# Appendix A. The dead-layer formula for photoluminescence

## A.1 Geometry and premises

An n-type semiconductor fills the half-space $x>0$, is uniform along its surface, and is illuminated steadily at temperature $T$. Two states of the sample, labelled 1 and 2, differ in their surface charge and hence in the width $w$ of the depletion layer. The change $\Delta w=w_2-w_1$ is positive when the layer widens. The elementary charge is $q>0$, and $\varepsilon=\varepsilon_r\varepsilon_0$ is the static permittivity along the surface normal. Absorption coefficients describe the decay of a photon flux.

**P1 (depletion).** The donors are fully ionised and have the uniform density $N$. The layer $0<x<w$ contains no electrons, while the region $x>w$ is neutral and free of field. The surface carries the net charge $-qN_s$ per unit area, with $N_s>0$, and there is no field outside the sample. This charge includes all trapped and bound contributions and is prescribed at its steady value under illumination. The hole density $p$ is small compared with $N$ and is omitted from the space charge.

**P2 (excitation).** Monochromatic light enters along the normal, with photon flux $\Phi$ just inside the surface. Its absorption coefficient $\alpha$ is independent of depth, and both $\Phi$ and $\alpha$ are the same in the two states. Each absorbed photon creates one electron–hole pair. By the Beer–Lambert law, the generation rate per unit volume and the flux reaching the depletion edge are

$$
G(x)=\alpha\Phi e^{-\alpha x},\qquad \Phi_w=\Phi e^{-\alpha w}. \tag{A1}
$$

**P3 (detection).** A narrow band of the luminescence is detected along the normal. A photon of this band emitted at depth $x$ is counted with probability $Ke^{-\beta x}$. Here $\beta$ is the absorption coefficient at the emission wavelength, and $K$ combines the collection angle, the surface transmission and the detector efficiency. Both are independent of depth and of the state. Reabsorbed photons are lost and generate no carriers.

**P4 (dead layer).** No light is emitted from $0<x<w$.

**P5 (fixed profile).** Beyond the depletion edge, the emission rate per unit volume in the detected band is

$$
r(x)=\Phi_w\,f(x-w),\qquad x>w, \tag{A2}
$$

where the function $f$ depends on neither $w$ nor $\Phi$. The profile thus keeps its shape when measured from the edge, and its amplitude is proportional to the excitation flux arriving there.

Section A.2 derives the formula from these premises. Sections A.4 to A.6 replace P5 by a model of hole transport, recover P5 as a limit, and bound the departure from it.

## A.2 The intensity ratio

Let $I$ be the number of photons counted per unit time and per unit area of the sample. By P3 the contributions of all depths add to

$$
I=K\int_0^\infty r(x)\,e^{-\beta x}\,dx .
$$

Premise P4 raises the lower limit to $w$. Insert Eq. (A2) and change to the distance from the edge, $u=x-w$, so that $e^{-\beta x}=e^{-\beta w}e^{-\beta u}$. With $\Phi_w$ from Eq. (A1),

$$
I(w)=K\Phi\,e^{-(\alpha+\beta)w}\int_0^\infty f(u)\,e^{-\beta u}\,du . \tag{A3}
$$

The remaining integral, taken to be finite and nonzero, does not contain $w$. It cancels between the two states together with $K$ and $\Phi$, which leaves the **dead-layer formula**

$$
\boxed{\;\frac{I_2}{I_1}=\exp\left[-(\alpha+\beta)\,\Delta w\right]\;} \tag{A4}
$$

No expansion in $\Delta w$ was made, so the formula holds for a finite change of either sign. The factor $e^{-\alpha\Delta w}$ is the attenuation of the exciting light on its way in through the added dead material. The factor $e^{-\beta\Delta w}$ is the attenuation of the luminescence on its way out through the same material.

The proportionality in P5 is needed in addition to the fixed shape. If instead $r=\Phi_w^{\,m}f(x-w)$ with a constant exponent $m$, the same substitution gives $I\propto\Phi^m e^{-(m\alpha+\beta)w}$. The coefficient of $\Delta w$ is then $m\alpha+\beta$, and Eq. (A4) is the case $m=1$, in which the intensity is linear in the excitation flux.

## A.3 Surface charge and band bending

Let $\psi(x)$ be the electrostatic potential, set to zero in the neutral region. By P1, Poisson's equation in the layer reads $d^2\psi/dx^2=-qN/\varepsilon$, with $\psi$ and $d\psi/dx$ vanishing at $x=w$. Two integrations give

$$
\psi(x)=-\frac{qN}{2\varepsilon}(w-x)^2,\qquad V\equiv-\psi(0)=\frac{qNw^2}{2\varepsilon}. \tag{A5}
$$

The band bending $V$ is positive when the bands bend upward toward the surface. The field vanishes both outside the sample and beyond the layer, so Gauss's law requires the donor charge $qNw$ to balance the surface charge:

$$
w=\frac{N_s}{N}. \tag{A6}
$$

Substituting Eq. (A6), or Eq. (A5) solved for $w$, into Eq. (A4) yields

$$
\ln\frac{I_1}{I_2}=(\alpha+\beta)\,\frac{N_{s2}-N_{s1}}{N}
=(\alpha+\beta)\sqrt{\frac{2\varepsilon}{qN}}\left(\sqrt{V_2}-\sqrt{V_1}\right). \tag{A7}
$$

Added negative surface charge therefore lowers the intensity. The logarithm of the intensity is linear in $N_s$, with a slope that does not contain the permittivity, and each increase of $N_s$ by $N\ln2/(\alpha+\beta)$ halves the signal. For known $\alpha+\beta$, $N$ and $\varepsilon$, an intensity ratio fixes the difference of the square roots of the band bendings. One of the two band bendings must be supplied in order to obtain the other.

## A.4 Hole transport across the depletion layer

Premises P1 to P4 are retained, and P5 is replaced by three premises on the minority carriers.

**T1 (transport).** Holes are nondegenerate and move by drift and diffusion. Their diffusion coefficient $D$ is constant, and their mobility is $qD/k_BT$ by the Einstein relation. Thermal generation is omitted, so $p$ is the density of photogenerated holes.

**T2 (recombination).** Holes do not recombine inside the depletion layer. In the neutral region they have a constant lifetime $\tau$, and a constant fraction $\eta$ of the recombination events emits into the detected band, so that $r=\eta p/\tau$. The values of $D$, $\tau$ and $\eta$ are the same in both states.

**T3 (boundaries).** The surface captures every hole that reaches it, so $p=0$ at $x=0$. The hole density and the hole flux are continuous at $x=w$, and $p$ vanishes at infinite depth.

Inside the layer, use the coordinate $y=w-x$, which runs from $0$ at the edge to $w$ at the surface. By Eq. (A5), the potential energy of a hole is

$$
q\psi=-k_BT\,\frac{y^2}{2L_D^2},\qquad L_D=\sqrt{\frac{\varepsilon k_BT}{q^2N}},
$$

where $L_D$ is the Debye length. In particular, $w^2/2L_D^2=qV/k_BT$. Let $j$ be the hole flux, counted positive toward the surface. The sum of its diffusion and drift parts is

$$
j=-D\left(\frac{dp}{dy}-\frac{y}{L_D^2}\,p\right)
=-D\,e^{y^2/2L_D^2}\,\frac{d}{dy}\left(p\,e^{-y^2/2L_D^2}\right). \tag{A8}
$$

Without recombination, the continuity equation is $dj/dy=G=\alpha\Phi_we^{\alpha y}$. Writing $j_0$ for the flux at the edge, we obtain

$$
j(y)=j_0+\Phi_w\left(e^{\alpha y}-1\right). \tag{A9}
$$

Multiply Eq. (A8) by $e^{-y^2/2L_D^2}$ and integrate from $y$ to the surface, where $p$ vanishes by T3. The hole density in the layer is then

$$
p=\frac1D\int_y^w j(y')\,e^{(y^2-y'^2)/2L_D^2}\,dy' . \tag{A10}
$$

At $y=0$, with Eq. (A9) inserted, this relates the edge density $p_w$ to the edge flux:

$$
Dp_w=j_0A+\Phi_wB, \tag{A11}
$$

where the two lengths $A$ and $B$ are

$$
A=\int_0^w e^{-y^2/2L_D^2}\,dy,\qquad
B=\int_0^w\left(e^{\alpha y}-1\right)e^{-y^2/2L_D^2}\,dy . \tag{A12}
$$

The first integral is an error function, and the second reduces to error functions on completing the square in the exponent. With $\ell=\sqrt{\pi/2}\,L_D$,

$$
A=\ell\,\operatorname{erf}\frac{w}{\sqrt2L_D},\qquad
B=\ell\,e^{\alpha^2L_D^2/2}\left[\operatorname{erf}\frac{w-\alpha L_D^2}{\sqrt2L_D}+\operatorname{erf}\frac{\alpha L_D}{\sqrt2}\right]-A . \tag{A13}
$$

On the neutral side of the edge there is no field, so the flux toward the surface is $j_0=D\,dp/du$. By the continuity required in T3, Eq. (A11) becomes a boundary condition for the neutral region:

$$
D\left.\frac{dp}{du}\right|_{u=0}=Sp_w-g\,\Phi_w,\qquad S=\frac DA,\qquad g=\frac BA . \tag{A14}
$$

The layer thus acts as a sink with the effective recombination velocity $S$. It also acts as a source $g\Phi_w$, which represents holes created inside the layer that diffuse back against the field.

## A.5 The emission profile in the neutral region

For $u>0$, premises T1 and T2 give the steady diffusion equation

$$
D\frac{d^2p}{du^2}-\frac p\tau=-\alpha\Phi_we^{-\alpha u}. \tag{A15}
$$

Introduce the diffusion length $L=\sqrt{D\tau}$ and the dimensionless quantities

$$
t=\frac uL,\qquad a=\alpha L,\qquad b=\beta L,\qquad s=\frac{SL}{D}=\frac LA .
$$

Both source terms, in Eqs. (A14) and (A15), are proportional to $\Phi_w$. The substitution $p=(\Phi_w\tau/L)\,P(t)$ therefore removes the flux from the problem:

$$
P''-P=-a\,e^{-at},\qquad P'(0)=sP(0)-g,\qquad P(\infty)=0 .
$$

For $a\ne1$, a particular solution is $a\,e^{-at}/(1-a^2)$. The condition at infinity excludes the growing homogeneous solution and leaves a term $Ce^{-t}$. The condition at $t=0$ requires $(1+s)C=g-a(a+s)/(1-a^2)$, so that

$$
P(t)=\frac{a}{1-a^2}\left[e^{-at}-\frac{a+s}{1+s}\,e^{-t}\right]+\frac{g}{1+s}\,e^{-t}. \tag{A16}
$$

At $a=1$ the first term is replaced by its limit, $\tfrac12\left[t+1/(1+s)\right]e^{-t}$.

The emission rate $r=\eta p/\tau$ now has the form of Eq. (A2), with $f(u)=(\eta/L)\,P(u/L)$. The width $w$ enters this function through $s$ and $g$, that is, through the upper limits of the integrals in Eq. (A12). Both integrals converge as $w\to\infty$, so the transport model satisfies P5 in the limit of a wide layer.

For any width, Eq. (A3) becomes

$$
I=K\eta\,\Phi\,e^{-(\alpha+\beta)w}F(w),\qquad F=\int_0^\infty P(t)\,e^{-bt}\,dt . \tag{A17}
$$

Integrating Eq. (A16) term by term gives

$$
F=\frac{a}{1-a^2}\left[\frac1{a+b}-\frac{a+s}{(1+s)(1+b)}\right]+\frac{g}{(1+s)(1+b)} .
$$

Over a common denominator, the numerator of the bracket factorises:

$$
(1+s)(1+b)-(a+s)(a+b)=(1-a)(1+a+b+s).
$$

The factor $1-a$ cancels, so $F$ is regular at $a=1$. Split the last factor into $(1+s)+(a+b)$ and define $\kappa=a/(1+a)$. The result is

$$
F=\frac1{1+b}\left[\frac{\kappa}{a+b}+H(w)\right],\qquad
H=\frac{\kappa+g}{1+s}=\frac{\kappa A+B}{L+A}. \tag{A18}
$$

The first term in the bracket is independent of $w$ and is the part that survives when $s\to\infty$ at fixed $g$. The term $H$ contains the whole dependence of $F$ on the width.

## A.6 Range of validity in the transport model

### Departure from the fixed profile

The derivatives of $A$ and $B$ with respect to $w$ are the integrands of Eq. (A12) at $y=w$. The quotient rule then gives

$$
\frac{dH}{dw}=\frac{e^{\alpha w}-1+\kappa-H}{L+A}\;e^{-w^2/2L_D^2}. \tag{A19}
$$

Since $e^{\alpha y}\le e^{\alpha w}$ throughout the layer, Eq. (A12) implies $B\le(e^{\alpha w}-1)A$. Hence $H<e^{\alpha w}-1+\kappa$, and the derivative is positive. For an upper bound, note that $\kappa<1$ and $H>0$ make the numerator smaller than $e^{\alpha w}$, while the denominator exceeds $L$. The bracket in Eq. (A18) exceeds $\kappa/(a+b)$, and $(a+b)/L=\alpha+\beta$. Together these inequalities give

$$
0<\frac{d\ln F}{dw}<(\alpha+\beta)\,\delta(w),\qquad
\delta(w)=\left(1+\frac1{\alpha L}\right)\exp\left(\alpha w-\frac{qV}{k_BT}\right). \tag{A20}
$$

The exponent $\alpha w-w^2/2L_D^2$ decreases with $w$ for $w>\alpha L_D^2$. For $w_2>w_1\ge\alpha L_D^2$, the function $\delta$ is therefore at most $\delta_1=\delta(w_1)$ over the interval between the two states. Integrating Eq. (A20) over this interval and using Eq. (A17), we find

$$
e^{-(\alpha+\beta)\Delta w}<\frac{I_2}{I_1}<e^{-(1-\delta_1)(\alpha+\beta)\Delta w}. \tag{A21}
$$

Under P1 to P4 and T1 to T3, the exponent of the dead-layer formula thus has a relative error smaller than $\delta_1$. Equivalently, the width change deduced from an intensity ratio by Eq. (A4) lies between $(1-\delta_1)\Delta w$ and $\Delta w$. The formula applies when $\delta_1\ll1$, a condition on the band bending of the state with the narrower layer.

### Low injection

Premise P1 requires $p\ll N$, which can be checked against the solution. Integrating Eq. (A15) over the neutral region gives $j_0=\Phi_w-\int_0^\infty(p/\tau)\,du\le\Phi_w$. Equation (A9) then implies $j\le\Phi$ throughout the layer. In Eq. (A10) we have $y'^2-y^2\ge(y'-y)^2$, so the integral is at most $\Phi\ell$, and $p\le\Phi\ell/D$ in the layer and at its edge.

In the neutral region the largest density occurs either at the edge or at an interior maximum. At such a maximum $d^2p/du^2\le0$, and Eq. (A15) gives $p\le\alpha\tau\Phi$. At every depth, therefore,

$$
p\le\Phi\,\max\left(\frac{\ell}{D},\ \alpha\tau\right). \tag{A22}
$$

Low injection is ensured when the right-hand side is small compared with $N$.

## A.7 Numerical illustration: n-type GaN

Consider n-type GaN at 300 K with its $c$ axis along the surface normal. The compiled values used are the band gap of 3.44 eV (Wing 2021) and the static dielectric constant parallel to $c$, $\varepsilon_r$ = 10.4 (Ioffe Institute). The ultraviolet excitation has a wavelength of 325 nm, so its photon energy of 3.81 eV lies above the gap. The flux entering the sample is 10¹⁷ cm⁻² s⁻¹. Luminescence is detected at the gap energy, which corresponds to a wavelength of 360 nm.

The following parameters are assumed, and the results that rest on them are those of the model:

- donor density $N$ = 10¹⁷ cm⁻³;
- absorption coefficient of the excitation $\alpha$ = 10⁵ cm⁻¹;
- absorption coefficient of the emission $\beta$ = 2 × 10⁴ cm⁻¹;
- hole diffusion coefficient $D$ = 0.8 cm²/s;
- hole lifetime $\tau$ = 0.5 ns.

They give $L_D$ = 12.2 nm and $L$ = 200 nm. The surface is made more negative between states 1 and 2, with the values of $N_s$ prescribed in the table. The other entries follow from Eqs. (A1), (A5) and (A6) and from P3.

| Quantity | State 1 | State 2 |
|---|---|---|
| Surface charge number $N_s$ (cm⁻²) | 6 × 10¹¹ | 10¹² |
| Depletion width $w$ (nm) | 60 | 100 |
| Band bending $V$ (V) | 0.313 | 0.870 |
| Reduced band bending $qV/k_BT$ | 12.1 | 33.7 |
| Excitation reaching the edge, $e^{-\alpha w}$ | 0.549 | 0.368 |
| Emission crossing the layer, $e^{-\beta w}$ | 0.887 | 0.819 |

The conditions of Section A.6 are met. Equation (A22) limits $p/N$ to 5.0 × 10⁻⁵. The width $w_1$ exceeds $\alpha L_D^2$ = 1.49 nm, and Eq. (A20) gives $\delta_1$ = 1.5 × 10⁻⁵. In state 1, Eqs. (A13), (A14) and (A18) yield $s$ = 13.1, $g$ = 0.105 and $F$ = 0.238. In state 2 the factor $F$ is larger by the fraction 2.7 × 10⁻⁷, within the bound of Eq. (A21).

Equation (A17) reduces to the dead-layer formula once $F$ no longer changes with the width, as the plot of $I(w)/I_1$ shows for the parameters above, with $N$ fixed and $N_s$ varied. On the logarithmic scale Eq. (A4) is a straight line of slope $-(\alpha+\beta)$, whereas the transport model starts flat at $w=0$, lower by 16 %. The curves merge at a width of about $3L_D$ = 37 nm, so both states lie well within the straight part.

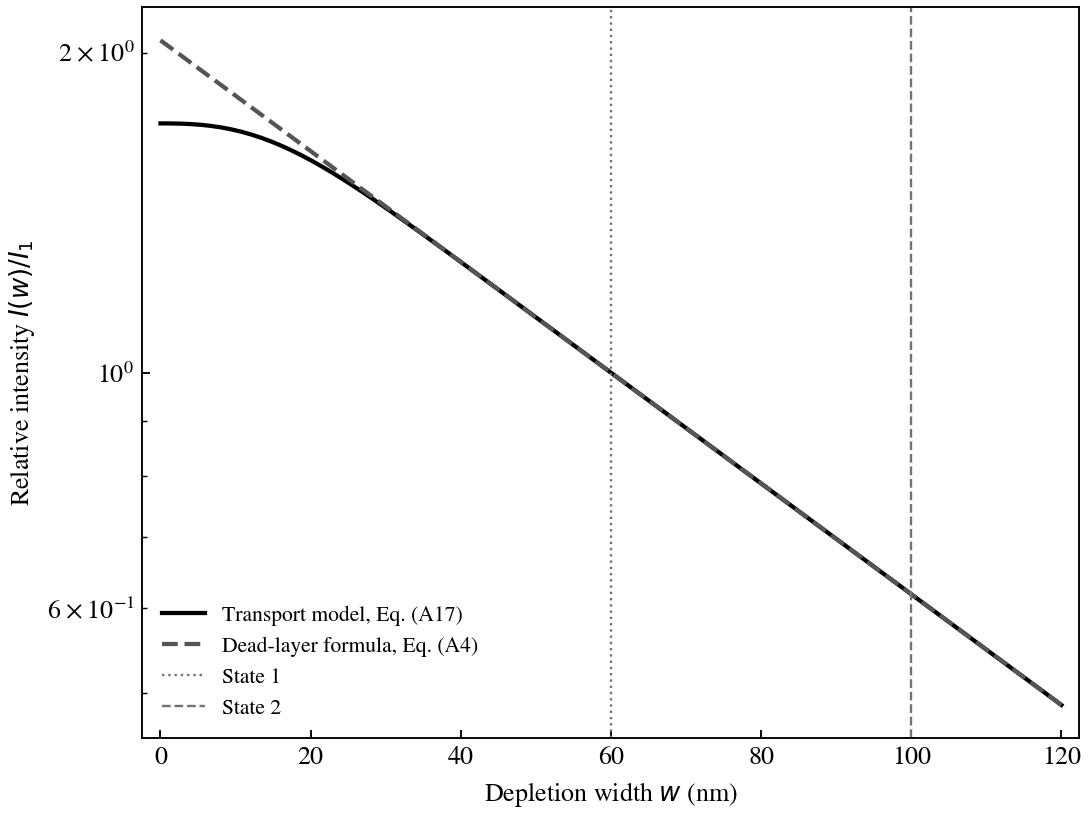

The layer widens by $\Delta w$ = 40 nm, so that $(\alpha+\beta)\Delta w$ = 0.480. The excitation reaching the edge falls by the factor 0.670, and the transmission of the emitted light through the layer falls by the factor 0.923. Their product is the intensity ratio of Eq. (A4),

**$I_2/I_1$ = 0.619.**

An increase of the band bending by 0.557 V thus lowers the luminescence of the model by 38.1 %. By Eq. (A7), an increase of $N_s$ by 5.78 × 10¹¹ cm⁻² halves it. If the ratio above were converted to a width with $\beta$ omitted, the result would be $(1+\beta/\alpha)\Delta w$ = 48 nm in place of 40 nm.